# Temperature advantage of hydrazine over ammonia in AlN deposition

**Problem.** After a trimethylaluminium dose and a purge, a growing AlN surface carries methyl ligands bound to aluminium. A dose of ammonia at surface temperature $T_a$ removes a certain fraction of them. A hydrazine dose of the same duration is to remove the same fraction at a surface temperature $T_h$.

- (a) Find the fraction removed by a dose.
- (b) Derive $T_h$ and state when it exists.
- (c) Find the condition for $T_h<T_a$.
- (d) Find how $T_h$ responds to the hydrazine pressure and to $T_a$.
- (e) Find the ammonia temperature at which the advantage $T_a-T_h$ is largest, for $E_a>E_h$ and $A_hp_h<A_ap_a$.
- (f) Evaluate the results for a model process.

## Premises and conventions

The subscript $a$ denotes ammonia and $h$ denotes hydrazine. The ligand-removal steps of the model are

$$\mathrm{Al{-}CH_3+NH_3\rightarrow Al{-}NH_2+CH_4},$$

$$\mathrm{Al{-}CH_3+N_2H_4\rightarrow Al{-}NHNH_2+CH_4}.$$

1. Both doses start from the same areal density $N_0$ of methyl ligands and last the same time $t_d$.
2. Removal is irreversible, first order in the ligand density $N$ and first order in the partial pressure $p$ of the coreactant at the surface. No other process removes methyl.
3. During a dose, $p$ and the surface temperature $T$ are constant and uniform over the surface.
4. The rate coefficient has the Arrhenius form $A\,e^{-E/(RT)}$. The prefactor $A$ and the molar barrier $E>0$ do not depend on $T$, $p$ or $N$.

Temperatures are absolute, $R$ is the molar gas constant, and $A$ has the unit $\mathrm{Pa^{-1}\,s^{-1}}$. The product $Ap$ is therefore a frequency, and the ratio $A_hp_h/(A_ap_a)$ is a pure number. The removal frequency per ligand is written

$$r_i(T)=A_ip_i\,e^{-E_i/(RT)},\qquad i=a,h.$$

## (a) Fraction removed by one dose

Premises 2 and 4 give the rate law

$$\frac{dN}{dt}=-r_i(T)\,N .$$

By premise 3, $r_i$ is constant during the dose. Separating the variables and integrating from the start to the end of the dose gives

$$\int_{N(t_d)}^{N_0}\frac{dN}{N}=\int_0^{t_d}r_i\,dt
\quad\Longrightarrow\quad
\ln\frac{N_0}{N(t_d)}=r_i t_d .$$

The fraction removed is therefore

$$X_i=1-\frac{N(t_d)}{N_0}=1-e^{-r_i(T)\,t_d}. \tag{1}$$

## (b) The hydrazine temperature

The requirement is $X_h(T_h)=X_a(T_a)$. For a fixed $t_d>0$, the function $1-e^{-rt_d}$ has the derivative $t_de^{-rt_d}>0$ with respect to $r$. It increases strictly, so equal fractions mean equal frequencies:

$$A_hp_h\,e^{-E_h/(RT_h)}=A_ap_a\,e^{-E_a/(RT_a)}. \tag{2}$$

The common dose time has dropped out. Both sides are positive, so the logarithm of their ratio can be taken:

$$\ln\frac{A_hp_h}{A_ap_a}-\frac{E_h}{RT_h}+\frac{E_a}{RT_a}=0 .$$

Moving the term with $T_h$ to the other side and multiplying by $R/E_h$ gives

$$\boxed{\;\frac1{T_h}=\frac{E_a}{E_hT_a}+\frac{R}{E_h}\ln\frac{A_hp_h}{A_ap_a}\;} \tag{3}$$

**Existence and uniqueness.** The derivative

$$\frac{dr_h}{dT}=r_h\frac{E_h}{RT^2}>0$$

shows that $r_h$ increases strictly with temperature. It tends to zero as $T\to0$ and to $A_hp_h$ as $T\to\infty$. Equation (2) therefore has one finite positive solution if

$$A_hp_h>r_a(T_a), \tag{4}$$

and none otherwise. Condition (4) is the same as a positive right-hand side in (3).

**Two special cases.** If $A_hp_h=A_ap_a$, the logarithm vanishes and $T_h=(E_h/E_a)T_a$: the temperatures scale as the barriers. If $E_h=E_a=E$, equation (3) becomes

$$\frac1{T_h}=\frac1{T_a}+\frac RE\ln\frac{A_hp_h}{A_ap_a},$$

and a temperature difference then comes from the prefactors and pressures.

## (c) Condition for an advantage

Let $\rho$ be the ratio of the two removal frequencies at the *same* temperature $T_a$:

$$\rho=\frac{r_h(T_a)}{r_a(T_a)}=\frac{A_hp_h}{A_ap_a}\,e^{(E_a-E_h)/(RT_a)} . \tag{5}$$

Taking the logarithm and multiplying by $R/E_h$ yields

$$\frac R{E_h}\ln\rho=\frac R{E_h}\ln\frac{A_hp_h}{A_ap_a}+\frac{E_a}{E_hT_a}-\frac1{T_a}.$$

By (3), the first two terms on the right add up to $1/T_h$. Hence

$$\frac1{T_h}-\frac1{T_a}=\frac R{E_h}\ln\rho .$$

The left side equals $(T_a-T_h)/(T_aT_h)$, so the advantage $\Delta T=T_a-T_h$ is

$$\Delta T=\frac{RT_aT_h}{E_h}\ln\rho . \tag{6}$$

The factor before the logarithm is positive. Thus $T_h<T_a$ if and only if $\rho>1$, which means that hydrazine removes ligands faster than ammonia at $T_a$. Solving $\rho>1$ for the hydrazine pressure gives

$$p_h>p_h^{0}=p_a\frac{A_a}{A_h}\,e^{-(E_a-E_h)/(RT_a)} . \tag{7}$$

A lower barrier by itself does not secure an advantage. At a pressure below $p_h^0$ the required hydrazine temperature, if it exists, lies above $T_a$.

## (d) Response to pressure and to the ammonia temperature

Differentiate (3) with respect to $\ln p_h$ at fixed $T_a$ and $p_a$. The left side gives $-T_h^{-2}\,\partial T_h/\partial\ln p_h$ and the right side gives $R/E_h$, so

$$\frac{\partial T_h}{\partial\ln p_h}=-\frac{RT_h^2}{E_h}. \tag{8}$$

For a finite change of pressure by a factor $f$, equation (3) is written at both pressures and the two forms are subtracted:

$$\frac1{T_h'}=\frac1{T_h}+\frac R{E_h}\ln f . \tag{9}$$

Differentiating (3) with respect to $T_a$ at fixed pressures gives $-T_h^{-2}\,\partial T_h/\partial T_a=-E_a/(E_hT_a^2)$, hence

$$\frac{\partial T_h}{\partial T_a}=\frac{E_a}{E_h}\left(\frac{T_h}{T_a}\right)^2. \tag{10}$$

## (e) Largest advantage

Now let $E_a>E_h$ and $A_hp_h<A_ap_a$, and define the positive number

$$L=\ln\frac{A_ap_a}{A_hp_h}.$$

Equation (3) becomes

$$\frac1{T_h}=\frac{E_a-RLT_a}{E_hT_a}
\quad\Longrightarrow\quad
T_h=\frac{E_hT_a}{E_a-RLT_a},\qquad 0<T_a<\frac{E_a}{RL}. \tag{11}$$

The upper bound on $T_a$ keeps $T_h$ positive. Inserting $T_h/T_a$ from (11) into (10) gives

$$\frac{d\Delta T}{dT_a}=1-\frac{E_aE_h}{(E_a-RLT_a)^2}. \tag{12}$$

As $T_a$ rises through the allowed interval, the bracket $E_a-RLT_a$ falls from $E_a$ to zero. The derivative (12) therefore decreases steadily, from $1-E_h/E_a>0$ to $-\infty$. It has one zero, and that zero is the maximum of $\Delta T$. There, the positive bracket equals $\sqrt{E_aE_h}$, so

$$T_a^*=\frac{E_a-\sqrt{E_aE_h}}{RL}. \tag{13}$$

Equation (11) then gives the matching hydrazine temperature:

$$T_h^*=\frac{E_hT_a^*}{\sqrt{E_aE_h}}=\sqrt{\frac{E_h}{E_a}}\,T_a^*=\frac{\sqrt{E_aE_h}-E_h}{RL}.$$

Subtracting the two temperatures gives the largest advantage,

$$\Delta T_{\max}=\frac{E_a+E_h-2\sqrt{E_aE_h}}{RL}=\frac{\left(\sqrt{E_a}-\sqrt{E_h}\right)^2}{RL}. \tag{14}$$

The advantage vanishes where $\rho=1$. By (5) this means $(E_a-E_h)/(RT_a)=L$, or

$$T_\times=\frac{E_a-E_h}{RL}=T_a^*+T_h^* . \tag{15}$$

The last equality follows by adding the expressions for $T_a^*$ and $T_h^*$. For $T_a<T_\times$ one has $\rho>1$ and hydrazine has the lower temperature. For $T_a>T_\times$ the order is reversed, as long as $T_h$ exists.

## (f) Numerical illustration: AlN from trimethylaluminium

The model process has the following data. The barriers and prefactors are assumed parameters, so the temperatures obtained from them belong to the model.

| Quantity | Ammonia | Hydrazine | Status |
|---|---|---|---|
| Barrier $E$ (kJ/mol) | 60 | 40 | assumed |
| Prefactor $A$ (Pa⁻¹ s⁻¹) | 2000 | 1000 | assumed |
| Partial pressure $p$ (Pa) | 100 | 20 | given |
| Dose time $t_d$ (s) | 1 | 1 | given |
| Surface temperature (K) | 650 | to be found | given for ammonia |

**Ammonia dose.** The exponent in (1) is $r_a(T_a)t_d=$ 3.02. The dose removes 95.1 % of the methyl ligands, and this is the fraction that hydrazine must match.

**Hydrazine temperature.** The ratio $A_hp_h/(A_ap_a)$ is 0.100, and its logarithm is −2.30. The two terms of (3) are

- barrier term: $E_a/(E_hT_a)=$ 0.00231 K⁻¹;
- prefactor and pressure term: $(R/E_h)\ln[A_hp_h/(A_ap_a)]=$ −4.79 × 10⁻⁴ K⁻¹.

Their sum is 0.00183 K⁻¹, which gives

$$T_h=$$ **547 K**, and $\Delta T=T_a-T_h=$ **103 K**.

The barrier term alone would give 433 K. The smaller product $A_hp_h$ raises the required temperature from there to the value of $T_h$ above.

**Condition for the advantage.** At $T_a$ hydrazine would remove ligands 4.05 times as fast as ammonia, so $\rho>1$ and the advantage is positive. By (7), it would vanish if the hydrazine pressure were reduced to 4.94 Pa.

**Effect of pressure.** Doubling the hydrazine pressure, with $f=2$ in (9), lowers the required temperature to 507 K.

**Position relative to the maximum.** Equations (13) and (14) give a largest advantage of 106 K at an ammonia temperature of 575 K. The chosen $T_a$ lies above this temperature, so a further rise of $T_a$ reduces the advantage. By (15), the advantage reaches zero at $T_a=$ 1040 K.

At which ammonia temperatures does hydrazine allow a cooler surface, and by how much? The plot shows $\Delta T$ against $T_a$ for partial pressures of 100 Pa ammonia and 20 Pa hydrazine, with the barriers and prefactors of the table. The advantage rises to its maximum at $T_a^*$, then falls and changes sign at $T_\times$, beyond which hydrazine needs the hotter surface.

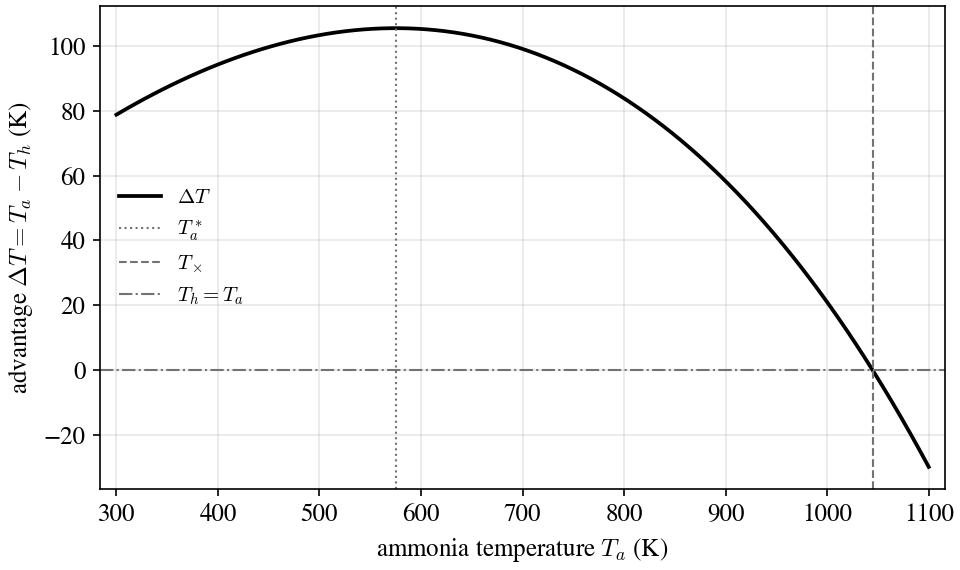

**Answer.** Under the stated premises and assumed parameters, a hydrazine dose at 547 K removes the same fraction of methyl ligands as an equally long ammonia dose at 650 K.